# Tunnelling rate through the crossover temperature

## Premises and conventions

A particle of mass $m$ escapes without damping over a one-dimensional barrier of height $V_0$, with energies measured from the well bottom. The curvature at the barrier top is $-m\omega^2$. Write $\beta=1/(k_BT)$, let $\varepsilon=V_0-E$ be the energy below the top, and set
$$a=\frac{2\pi}{\hbar\omega},\qquad T_c=\frac{\hbar\omega}{2\pi k_B},\qquad x=\frac{\beta}{a}=\frac{T_c}{T},\qquad d=\beta-a .$$

1. The incident states are thermally populated, and the transmission probability is $P=1/(1+\exp 2\theta)$. With $Z$ the partition function of the well,
$$k=\frac{1}{2\pi\hbar Z}\int_0^\infty P(E)\,e^{-\beta E}\,dE .$$
2. For the rate formula, $2\theta=a\varepsilon+g\varepsilon^2/2$ with $g>0$ for $0\le\varepsilon\le V_0$, and $2\theta=a\varepsilon$ for $\varepsilon<0$.

The correction factor is $\kappa=k/k_0$. Here $k_0=e^{-\beta V_0}/(2\pi\hbar\beta Z)$ is the rate obtained with $P=1$ above the top and $P=0$ below it.

## Results

**Uniform rate.** Let $s=d/\sqrt{2g}$ and $v=V_0\sqrt{g/2}$. For $0<\beta<2a$,
$$\kappa=\beta\sqrt{\frac{\pi}{2g}}\;e^{s^2}\big[\operatorname{erfc}(-s)-\operatorname{erfc}(v-s)\big]+C(x)+r, \qquad C(x)=\frac{\pi x}{\sin\pi x}-\frac{x}{1-x},$$
with $C(1)=0$ by continuity, and
$$0\le r\le \beta\left[\frac{2g}{(2a-\beta)^3}+\frac{e^{-(2a-\beta)V_0}}{2a-\beta}\right].$$
If $g=ca/V_0$ with $c$ fixed, then for $\hbar\omega/V_0\to0$ at fixed $s$ the leading factor is
$$\kappa\simeq\beta\sqrt{\frac{\pi}{2g}}\;\exp\!\Big(\frac{d^2}{2g}\Big)\operatorname{erfc}\!\Big(\!-\frac{d}{\sqrt{2g}}\Big),$$
and the relative width of the crossover, set by $|s|=1$, is
$$\frac{|d|}{a}=\frac{\sqrt{2g}}{a}=\sqrt{\frac{c\,\hbar\omega}{\pi V_0}} .$$

**Order of the transition.** Now let $2\theta(\varepsilon)$ be any continuous function on $[0,V_0]$, positive for $\varepsilon>0$, with $2\theta=a\varepsilon+g\varepsilon^2/2+O(\varepsilon^3)$ at the top and $g$ of either sign.

- If $2\theta>a\varepsilon$ for all $0<\varepsilon\le V_0$, the crossover is second order and starts at $T_c$. A period $\tau$ that increases strictly with $\varepsilon$ is sufficient.
- If $2\theta<a\varepsilon$ for some $\varepsilon$, the crossover is first order and lies above $T_c$. The condition $g<0$ is sufficient.

A non-monotonic period does not by itself decide between the two cases.

## Proof of the uniform rate

**Step 1: reduce to one integral.** Substituting $E=V_0-\varepsilon$ and dividing by $k_0$ gives
$$\kappa=\beta\int_{-\infty}^{V_0}\frac{e^{\beta\varepsilon}}{1+e^{2\theta(\varepsilon)}}\,d\varepsilon .$$

**Step 2: split the integrand.** For $\varepsilon>0$ use
$$\frac1{1+e^u}=e^{-u}-f(u),\qquad f(u)=\frac{e^{-2u}}{1+e^{-u}} .$$
Then $\kappa=\beta(J+A-B)$, where
$$J=\int_0^{V_0}e^{d\varepsilon-g\varepsilon^2/2}d\varepsilon,\quad A=\int_{-\infty}^0\frac{e^{\beta\varepsilon}}{1+e^{a\varepsilon}}d\varepsilon,\quad B=\int_0^{V_0}e^{\beta\varepsilon}f(2\theta)\,d\varepsilon .$$

**Step 3: evaluate $J$.** Completing the square,
$$d\varepsilon-\frac{g\varepsilon^2}{2}=s^2-\Big(\varepsilon\sqrt{g/2}-s\Big)^2 .$$
With $t=\varepsilon\sqrt{g/2}-s$, the limits become $-s$ and $v-s$, so
$$J=\sqrt{\frac2g}\,e^{s^2}\int_{-s}^{v-s}e^{-t^2}dt=\sqrt{\frac{\pi}{2g}}\,e^{s^2}\big[\operatorname{erfc}(-s)-\operatorname{erfc}(v-s)\big].$$

**Step 4: evaluate the remainder at $g=0$.** Let $B_0=\int_0^\infty e^{\beta\varepsilon}f(a\varepsilon)\,d\varepsilon$. For $0<\beta<a$, the standard integral and the splitting of Step 2 give
$$\frac{\pi}{a\sin\pi x}=\int_{-\infty}^{\infty}\frac{e^{\beta\varepsilon}}{1+e^{a\varepsilon}}d\varepsilon=A+\frac1{a-\beta}-B_0 .$$
Hence $\beta(A-B_0)=C(x)$. The integrals $A$ and $B_0$ converge and are analytic for $0<\beta<2a$, so the equality continues through $x=1$. With $\delta=1-x$,
$$C=\frac{x}{\delta}\left[\frac{\pi\delta}{\sin\pi\delta}-1\right]=\frac{\pi^2}{6}\delta+O(\delta^2),$$
which gives $C(1)=0$.

**Step 5: bound the rest.** The remaining term is $r=\beta(B_0-B)$. Since $f$ decreases and $2\theta\ge a\varepsilon$, $r\ge0$. With $y=e^{-u}$,
$$|f'(u)|=y^2\frac{2+y}{(1+y)^2}\le2e^{-2u}.$$
The mean value theorem therefore gives $f(a\varepsilon)-f(2\theta)\le g\varepsilon^2e^{-2a\varepsilon}$. Its integral with weight $e^{\beta\varepsilon}$ is at most $2g/(2a-\beta)^3$. The part of $B_0$ beyond $V_0$ is bounded using $f(a\varepsilon)\le e^{-2a\varepsilon}$, which supplies the second term of the bound.

**Step 6: leading factor.** With $g=ca/V_0$,
$$a\sqrt{\frac{\pi}{2g}}=\pi\sqrt{\frac{V_0}{c\hbar\omega}},\qquad v=\sqrt{\frac{c\,aV_0}{2}} .$$
Both diverge as $\hbar\omega/V_0\to0$. At fixed $s$, $x\to1$, so $C\to0$, $r\to0$ and $\operatorname{erfc}(v-s)\to0$. The stated leading factor remains. $\square$

## Proof of the order

For $\varepsilon\ge0$, $\tfrac12e^{-2\theta}\le P\le e^{-2\theta}$. For $\varepsilon<0$, the thermal factor $e^{\beta\varepsilon}$ is below 1. Laplace's method for $\hbar\to0$ at fixed $\hbar\beta$ and fixed $\hbar\theta(\varepsilon)$ thus gives the leading exponent of $\kappa$,
$$\Phi(\beta)=\max_{0\le\varepsilon\le V_0}\big[\beta\varepsilon-2\theta(\varepsilon)\big].$$
Where the maximiser $\varepsilon_*$ is unique, $d\Phi/d\beta=\varepsilon_*$. The crossover is called second order if $\varepsilon_*$ leaves zero continuously and first order if it jumps. It starts at
$$\beta_1=\min_{0\le\varepsilon\le V_0}\frac{2\theta(\varepsilon)}{\varepsilon},$$
where the ratio takes its limit $a$ at $\varepsilon=0$. For $\beta<\beta_1$ the bracket is negative at every $\varepsilon>0$; for $\beta>\beta_1$ it is positive somewhere.

*Second order.* If $2\theta>a\varepsilon$ for every $\varepsilon>0$, then $\beta_1=a$, and at $\beta=a$ the sole maximiser is zero. By continuity on the closed interval, $\varepsilon_*\to0$ as $\beta\to a$ from above. Differentiating the action gives $d(2\theta)/d\varepsilon=\tau/\hbar$, where $\tau$ is the period in the inverted potential. Thus $\tau(0)=\hbar a$, and a strictly increasing $\tau$ implies $2\theta>a\varepsilon$.

*First order.* If $2\theta<a\varepsilon$ somewhere, then $\beta_1<a$, so $T_1=1/(k_B\beta_1)>T_c$. For $\beta_1<\beta<a$ a maximiser satisfies $2\theta(\varepsilon_*)/\varepsilon_*<\beta$. Near $\varepsilon=0$ this ratio tends to $a>\beta$, so $\varepsilon_*$ stays away from zero as $\beta\to\beta_1$: it jumps. If $g<0$, then $2\theta/\varepsilon=a-|g|\varepsilon/2+O(\varepsilon^2)<a$ at small $\varepsilon$. $\square$

For example, let $2\theta=a\varepsilon-|g|\varepsilon^2/2+h_3\varepsilon^3/6$ with $g^2<2ah_3$, which keeps $\tau$ positive. The ratio $2\theta/\varepsilon$ is smallest at $\varepsilon_1=3|g|/(2h_3)$. If $\varepsilon_1\le V_0$, then $\beta_1=a-3g^2/(8h_3)$.

## Illustration: a current-biased Josephson junction

The junction phase is modelled as an undamped particle leaving a cubic well. With $q$ measured from the barrier top, let
$$W(q)=V_0-V(q)=\frac{m\omega^2q^2}{2}\left(1-\frac{2q}{3L}\right),\qquad V_0=\frac{m\omega^2L^2}{6}.$$
The well bottom is at $q=L$, where $V''=m\omega^2$, so the well frequency is also $\omega$.

To find $g$, define $y$ by $W=m\omega^2y^2/2$, with the sign of $q$. Expanding and inverting gives
$$y=q-\frac{q^2}{3L}-\frac{q^3}{18L^2}+\dots,\qquad q=y+\frac{y^2}{3L}+\frac{5y^3}{18L^2}+\dots$$
With $Y^2=2\varepsilon/(m\omega^2)$, the period is
$$\tau=\frac2\omega\int_{-Y}^{Y}\frac{dq/dy}{\sqrt{Y^2-y^2}}\,dy=\frac{2\pi}{\omega}\left(1+\frac{5Y^2}{12L^2}+\dots\right)=\frac{2\pi}{\omega}\left(1+\frac{5\varepsilon}{36V_0}+\dots\right).$$
Therefore $g=5a/(36V_0)>0$ and $c=5/36$. The quadratic law with this $g$ is adopted as the model down to the well bottom; it gives a second-order crossover.

The assumed parameters are $\omega/2\pi=$ 8 GHz and $V_0/k_B=$ 2 K. They give $T_c=$ 61.1 mK and a relative width $\sqrt{2g}/a=$ 0.0921.

The escape temperature is defined by $k=(\omega/2\pi)\exp[-V_0/(k_BT_{\rm esc})]$. Taking the harmonic partition function $Z=1/[2\sinh(\beta\hbar\omega/2)]$ and $\beta\hbar\omega=2\pi x$,
$$T_{\rm esc}=\frac{V_0/k_B}{\beta V_0-\ln\!\left[\kappa\,\dfrac{\sinh\pi x}{\pi x}\right]} .$$
The uniform formula without $r$ gives:

| $T$ (mK) | $x=T_c/T$ | $\kappa$ | $T_{\rm esc}$ (mK) |
|---|---|---|---|
| 58 | 1.05 | 39.7 | 68.1 |
| 66 | 0.926 | 8.76 | 74.1 |
| 100 | 0.611 | 2.00 | 107 |

At 58 mK the bound on the omitted $r$ is 0.011, to be compared with $\kappa=$ 39.7. In this model the escape temperature exceeds the bath temperature in all three rows.

The uniform formula without $r$ is compared with its leading factor alone as the bath temperature varies, with $\omega/2\pi=$ 8 GHz and $V_0/k_B=$ 2 K held fixed. Both curves pass smoothly through $T_c$, where the uniform formula gives $\kappa=$ 18.6, and they nearly coincide there. The leading factor is too large at the cold end, where the finite depth of the well matters, and too small at the hot end, where $C(x)$ is no longer negligible.

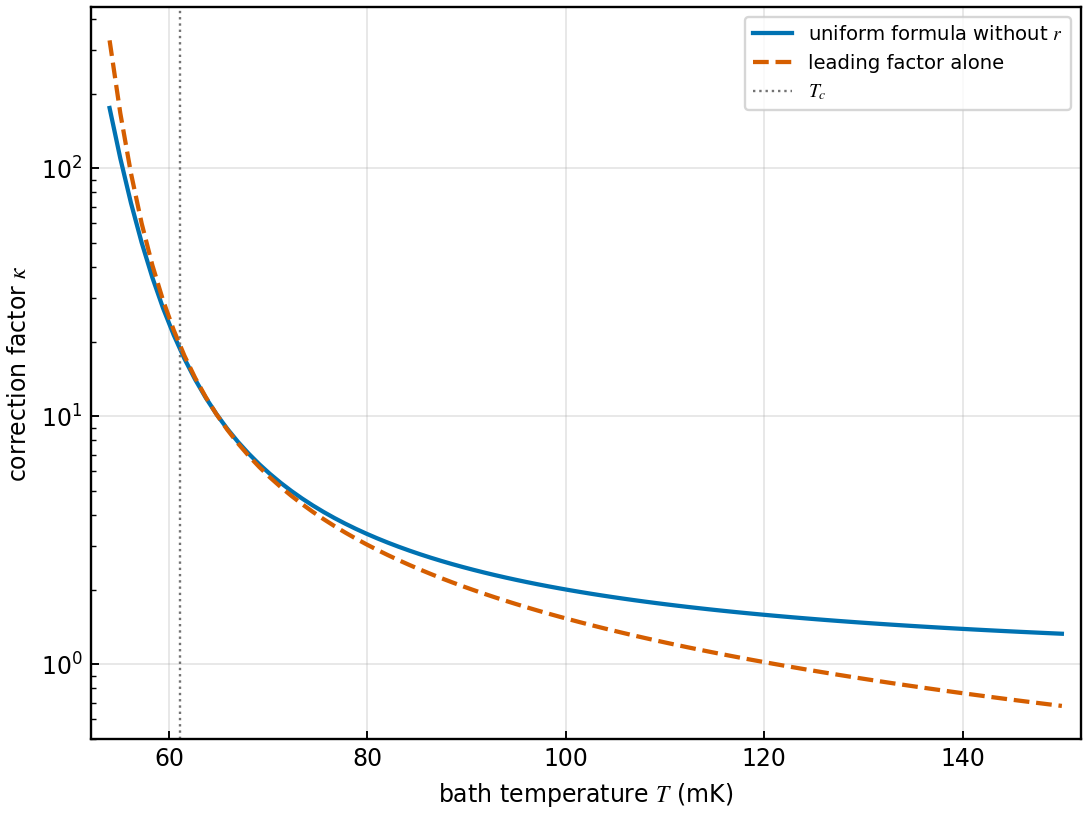

